Stress and point-defect solubility: the assumption of an isotropic vacancy

The equilibrium concentration of a point defect, its solubility, depends on stress because the loads on a crystal do work when the defect forms. Under in-plane tension s, with a free surface as the source of defects, the logarithm of the solubility has the slope (2/3)V_r/kT. Here V_r is the relaxation volume of the defect and kT is the product of Boltzmann's constant and the temperature. The factor 2/3 follows from assuming that the defect strains the lattice equally in all directions. If the defect instead has an axis along one of the cube edges of the crystal, that slope still holds at zero stress, but in a (001) film a positive term quadratic in s is added. We derive this term and evaluate it for a model of vacancies in tensile strained silicon on silicon-germanium at 850 °C.

1. Conventions and premises

The stress tensor σ is positive in tension, and I is the unit tensor. For two tensors, A:B is the sum of the products A_jk B_jk over both indexes. For a unit vector n, the tensor nn has the components n_j n_k. A hydrostatic pressure p is then σ = −pI. An equal tension s in all directions in the plane of a film with normal n is σ = s(I − nn).

The solubility C_eq is the number of defects per lattice site, and C_0 is its value at zero stress and the same temperature. The atomic volume Ω is the volume per lattice site of the unstressed crystal.

The mechanical effect of a defect is described by its relaxation volume tensor V. At a fixed number of lattice sites and a fixed stress, a number density ρ of identical defects adds ρV to the mean strain of the crystal. The trace of V is the relaxation volume V_r, which is negative if the lattice contracts around the defect.

The derivation uses four premises.

Premise 1. The defects are dilute, uncharged and non-interacting, and the temperature and stress are uniform.

Premise 2. The defects are in equilibrium with a flat outer surface, which is their source and sink. Atoms added to this surface continue the lattice beneath it.

Premise 3. The crystal is linearly elastic, V does not depend on stress, and the formation free energy of a defect is kept to first order in stress.

Premise 4. The defect is isotropic: V = (V_r/3)I.

Premise 4 is the one to be dropped.

2. The stress coefficients, and where isotropy enters

Form a vacancy in two steps at constant load. First take an atom out of an interior site and let the lattice relax. In a body of volume B the mean strain changes by V/B, so the loads do the work σ:V. Then place the atom on the surface, where it makes a new lattice site. The surface advances along its normal n and sweeps out the volume Ω. The normal stress on it, σ_n = n·σ·n, does the work σ_n Ω. The lateral dimensions do not change in this second step, so the in-plane loads do no work in it.

For a self-interstitial the atom travels the other way. The surface recedes by the volume Ω, and the second contribution changes sign. Work done by the loads lowers the free energy of formation, which is therefore

g = g_0 − σ:V − ησ_n Ω.   (1)

Here g_0 is the value at zero stress, η = +1 for a vacancy and η = −1 for an interstitial. Each kind of defect has its own g_0 and V.

With the entropy of a dilute mixture, N defects on N_s sites add the free energy

G = N[g + kT(ln(N/N_s) − 1)].

Its derivative with respect to N is g + kT ln(N/N_s). This vanishes in equilibrium, so N/N_s = exp(−g/kT). Dividing by the same expression at zero stress gives

C_eq/C_0 = exp[(σ:V + ησ_n Ω)/kT].   (2)

Under hydrostatic pressure, σ:V = −pV_r and σ_n = −p. Equation (2) gives

d ln C_eq/dp = −(V_r + Ω)/kT for vacancies,
d ln C_eq/dp = −(V_r − Ω)/kT for interstitials.   (3)

Pressure picks out the trace of V, so premise 4 has not been used so far.

Under in-plane tension the surface is free of load, so σ_n = 0. The term with Ω drops out, and with it the difference in form between vacancies and interstitials. The remaining work is

σ:V = s(V_r − n·V·n).   (4)

The bracket is the sum of the two in-plane diagonal components of V. This is where premise 4 enters. It sets the normal component n·V·n equal to V_r/3, leaves two thirds of V_r in the plane, and gives for both defects

d ln C_eq/ds = (2/3)V_r/kT.   (5)

A film bonded to a thick substrate is held at fixed in-plane strain instead of fixed load, and the same result follows for it. The defects reduce the in-plane elastic strain by the in-plane components of ρV, while the stress components acting on the free surface stay zero. The derivative of the elastic energy density with respect to elastic strain is the stress. To first order in ρ the energy density therefore changes by −ρσ:V, or by −σ:V per defect, as in equation (1).

3. A defect with an axis

Replace premise 4 by a model defect of tetragonal symmetry in a cubic crystal. Its axis lies along one of the three cube edges e_1, e_2, e_3. Its relaxation volume tensor has the principal value V_∥ along the axis and the value V_⊥ in both directions across it. Define the trace and the anisotropy by

V_r = V_∥ + 2V_⊥,   Δ = V_∥ − V_⊥.

The tensor for orientation i is

V_i = (V_r/3)I + Δ(e_i e_i − I/3).   (6)

The second term has zero trace. It describes a change of shape at constant volume, and Δ = 0 restores premise 4.

Cubic symmetry gives the three orientations the same g_0, so each has the concentration C_0/3 at zero stress. By premise 1 they count as three independent species. The free energy is a sum of three terms of the form G, and each species obeys equation (2) with its own tensor and with C_0/3 in place of C_0. Each is in equilibrium with the surface, so the result does not depend on how fast an existing defect can turn its axis.

Under pressure, all three tensors give the same work −pV_r. Equations (3) thus hold unchanged for any Δ.

Under in-plane tension, let n_i = n·e_i be the direction cosines of the film normal. Equation (6) gives n·V_i·n = V_r/3 + Δ(n_i² − 1/3). Inserting this in equation (4),

σ:V_i/kT = (2/3)V_r s/kT + x a_i,
with x = sΔ/(3kT) and a_i = 1 − 3n_i².   (7)

The number x compares the work of the stress on the change of shape with the thermal energy. The numbers a_i contain the geometry. The solubility is the sum over the three orientations:

C_eq/C_0 = F exp[(2/3)V_r s/kT],
F = [exp(x a_1) + exp(x a_2) + exp(x a_3)]/3.   (8)

The exponential in the first line is the integral of equation (5). The whole effect of dropping premise 4 is in the factor F.

4. The first correction

The squares of the direction cosines add up to 1, so a_1 + a_2 + a_3 = 0. This has two consequences.

First, F has no term linear in x. At zero stress the three orientations are equally populated, and the average of their tensors is (V_r/3)I. Equation (5) therefore remains the initial slope, whatever the anisotropy.

Second, the product of the three exponentials in F is 1, and so is their geometric mean. An arithmetic mean of positive numbers is at least as large as their geometric mean, so F ≥ 1. The isotropic formula is a lower bound on the solubility for either sign of Δ and for either sign of the stress. The favoured orientations gain at least as many defects as the others lose.

To find the leading term, expand the exponentials. The mean of the three a_i² is (3 − 6 + 9Q)/3 = 3Q − 1, where Q = n_1⁴ + n_2⁴ + n_3⁴. Hence

ln F = (3Q − 1)x²/2 + O(x³).   (9)

For a (001) film, Q = 1 and the a_i are 1, 1 and −2. Two orientations have their axis in the plane, and the third has it along the normal. Then

F = [2 exp(x) + exp(−2x)]/3.   (10)

The mean of the a_i² is 2 and the mean of the a_i³ is −2, so

ln F = x² − x³/3 + O(x⁴).   (11)

Written in terms of the stress, the solubility in a (001) film with its first correction is

ln(C_eq/C_0) = (2/3)V_r s/kT + (1/9)(sΔ/kT)² + O(s³).   (12)

The quadratic term does not depend on the sign of Δ, which first appears in the cubic term. For V_r ≠ 0, the quadratic term divided by the magnitude of the linear one is |s|Δ²/(6|V_r|kT). The correction thus gains in relative weight as the stress rises or the temperature falls.

The orientation of the film enters through Q. For a (110) film, Q = 1/2, and at the same equal in-plane tension the quadratic term is x²/4, a quarter of the (001) value. For a (111) film every n_i² equals 1/3, so all the a_i vanish and F = 1. The three axes are then equally inclined to the film, the stress cannot tell them apart, and equation (5) holds for any Δ.

5. The slope at finite stress and a bound on the error

From here on the film is (001). Let f be the fraction of the defects whose axis lies along the normal. It is the share of the last term in equation (10):

f = 1/[1 + 2 exp(3x)].   (13)

At zero stress f = 1/3. For x > 0 it is smaller, because the stress favours the two in-plane axes. Differentiating equation (10) gives d ln F/dx = (1 − f) − 2f = 1 − 3f. With dx/ds = Δ/(3kT), the replacement for equation (5) is

d ln C_eq/ds = [(2/3)V_r + Δ(1/3 − f)]/kT.   (14)

The square bracket is the in-plane part of the relaxation volume, averaged over the populations that exist at the stress s. The slope changes with stress because the stress changes these populations.

Equation (13) gives df/dx = −3f(1 − f), and therefore

d² ln F/dx² = 9f(1 − f).

The product f(1 − f) lies between 0 and 1/4. Both ln F and its first derivative vanish at x = 0, so integrating twice gives

0 ≤ ln F ≤ 9x²/8 = (1/8)(sΔ/kT)².   (15)

This bound needs no expansion in x. For x > 0, where f < 1/3, the second derivative is below 2 and the bound tightens to ln F < x². On that side the quadratic term overestimates the correction.

Suppose the solubility may exceed the isotropic prediction by at most a fraction δ. By equation (15), a sufficient condition is

|sΔ| ≤ kT √[8 ln(1 + δ)].   (16)

Equations (10) and (13) to (16) hold under premises 1 to 3 for the tetragonal defect of equation (6), at any value of x. They apply to an interstitial of that symmetry too, with its own V_r and Δ.

6. Size of the correction in strained silicon

Take a (001) silicon film on a thick, relaxed silicon-germanium layer at 850 °C, where kT = 96.8 meV. The interface is taken to be coherent and to neither create nor remove lattice sites, so the free top surface is the source of vacancies. The substrate is represented by the in-plane tensile strain ε that it imposes on the film. We assume ε = 0.8 %.

Let c_11 and c_12 be the cubic elastic constants and ε_n the strain along the normal. The normal stress 2c_12 ε + c_11 ε_n is zero, which gives ε_n = −2c_12 ε/c_11. The in-plane stress is (c_11 + c_12)ε + c_12 ε_n, or

s = Mε,   M = c_11 + c_12 − 2c_12²/c_11.   (17)

The compiled values for silicon are c_11 = 165.64 GPa and c_12 = 63.94 GPa (listed by Oses 2018, temperature not stated). We assume that they apply at the process temperature. The biaxial modulus is then M = 180 GPa, and the film stress is s = 1.44 GPa.

For the vacancy we assume the model parameters Ω = 20 Å³, V_r = −15 Å³ and Δ = 12 Å³. They correspond to V_∥ = 3.0 Å³ and V_⊥ = -9.0 Å³: a vacancy that contracts the lattice across its axis and expands it along the axis. All the results that follow belong to this model.

With premise 4, equation (5) gives a slope of −0.645 per GPa. At the film stress, ln(C_eq/C_0) = −0.930 and C_eq/C_0 = 0.395. Tension lowers the solubility because the contracting vacancy does work against it.

Without premise 4, the controlling number is x = 0.372. The first correction to ln(C_eq/C_0) is x² = 0.138, which is 15 % of the magnitude of the linear term. Including the cubic term of equation (11) gives 0.121, and the closed form (10) gives ln F = 0.118. Thus

F = 1.125,   C_eq/C_0 = 0.444.

The film holds 12.5 % more vacancies in equilibrium than the isotropic formula predicts.

The fraction of vacancies with their axis along the normal has fallen from 1/3 to f = 0.141. By equation (14), the slope at the film stress is −0.496 per GPa, smaller in magnitude than the isotropic slope by 23 %. In this model the relative error of the isotropic formula is larger for the sensitivity to a small change of stress than for the solubility itself.

The tension $s$ is varied in the figure, which shows $\ln(C_{eq}/C_0)$ for a (001) film at 850 °C with $V_r$ = −15 Å³ and Δ = 12 Å³ held fixed. The closed form of equations (8) and (10) starts with the isotropic slope, then flattens and rises above the isotropic line as the stress favours the two in-plane axes. The quadratic approximation (12) lies above the closed form: it is still close at the marked film stress of 1.44 GPa, but overestimates the correction increasingly at higher tension.

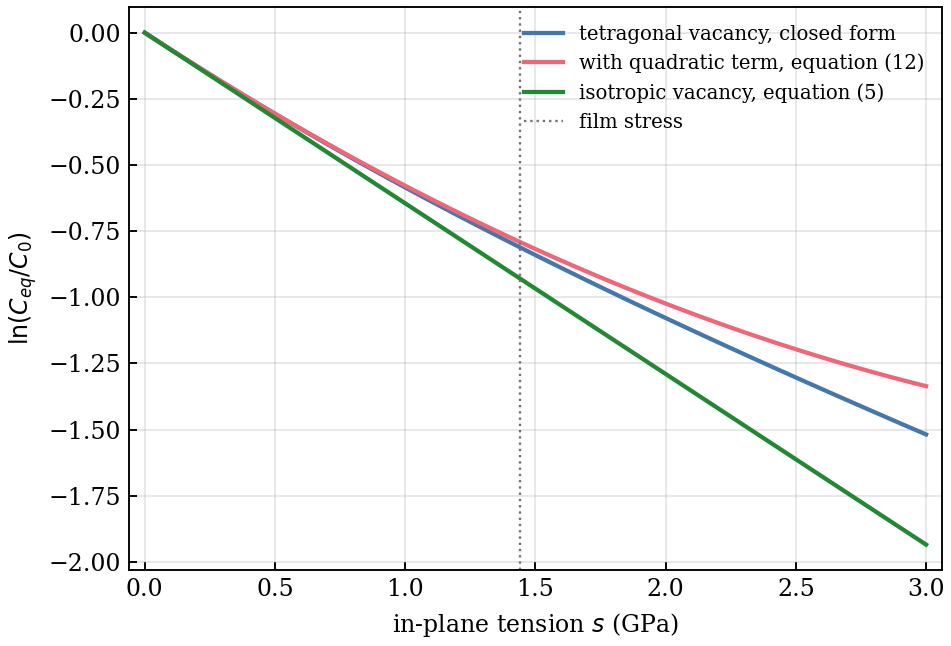

The table repeats the calculation for other assumed anisotropies, with V_r, s and T unchanged.

Δ (Å³) | x | x² | ln F | C_eq/C_0
-12 | -0.372 | 0.138 | 0.149 | 0.458
-6 | -0.186 | 0.035 | 0.036 | 0.409
0 | 0 | 0 | 0 | 0.395
6 | 0.186 | 0.035 | 0.032 | 0.408
12 | 0.372 | 0.138 | 0.118 | 0.444
24 | 0.744 | 0.553 | 0.391 | 0.583

In the rows with positive Δ the quadratic term lies above ln F, and in those with negative Δ it lies below, in agreement with the sign of the cubic term. In every row the film has a lower solubility than the unstressed crystal, so over this range the anisotropy weakens the effect of tension without reversing it.

For a tolerance δ = 5 %, condition (16) guarantees the isotropic formula at this film stress if |Δ| is at most 6.72 Å³. For the assumed Δ = 12 Å³ it guarantees the formula up to a stress of 0.807 GPa, which is below the stress in the film.

The first-order rule in premise 3 drops an energy that is also quadratic in s, and its size follows from the same quantities. The atom placed on the surface joins a strained lattice with the energy density sε = s²/M. It therefore adds Ωs²/M to the formation energy of the vacancy and lowers ln C_eq by Ωs²/(MkT) = 0.0149. The anisotropy term x² divided by this amount is MΔ²/(9ΩkT), which does not depend on the stress and equals 9.3. Of these two quadratic terms, the anisotropy term is the larger in the model.

7. Consequence for a relaxation volume inferred from a film

Suppose that C_eq/C_0 is known at one film stress and is converted into a relaxation volume with the isotropic formula. By equation (8), the result is the apparent value

V_app = (3kT/(2s)) ln(C_eq/C_0) = V_r + (3kT/(2s)) ln F.   (18)

Since F ≥ 1, a film in tension gives V_app ≥ V_r. In the model, V_app = −13.1 Å³, against V_r = −15 Å³.

This error carries over to a predicted pressure coefficient. Equation (3) contains V_r + Ω, in which the two terms of the model have opposite signs and partly cancel. The pressure coefficient of the model vacancy is −0.322 per GPa. With V_app in place of V_r it would be predicted as −0.445 per GPa, too large in magnitude by 38 %, although equation (3) itself needs no correction for anisotropy.

The two parameters can be separated by using both signs of the stress. Let L₊ and L₋ be the values of ln(C_eq/C_0) at +s and −s. Reversing the stress reverses x, so equations (8) and (11) give

(L₊ − L₋)/2 = (2/3)V_r s/kT + O(x³),
(L₊ + L₋)/2 = x² + O(x⁴).   (19)

The quadratic correction cancels in the difference, and the linear term cancels in the sum. Applied to the model at the film stress, the leading terms of equations (19) return V_r = −15.3 Å³ and |Δ| = 11.8 Å³, compared with the assumed −15 Å³ and 12 Å³.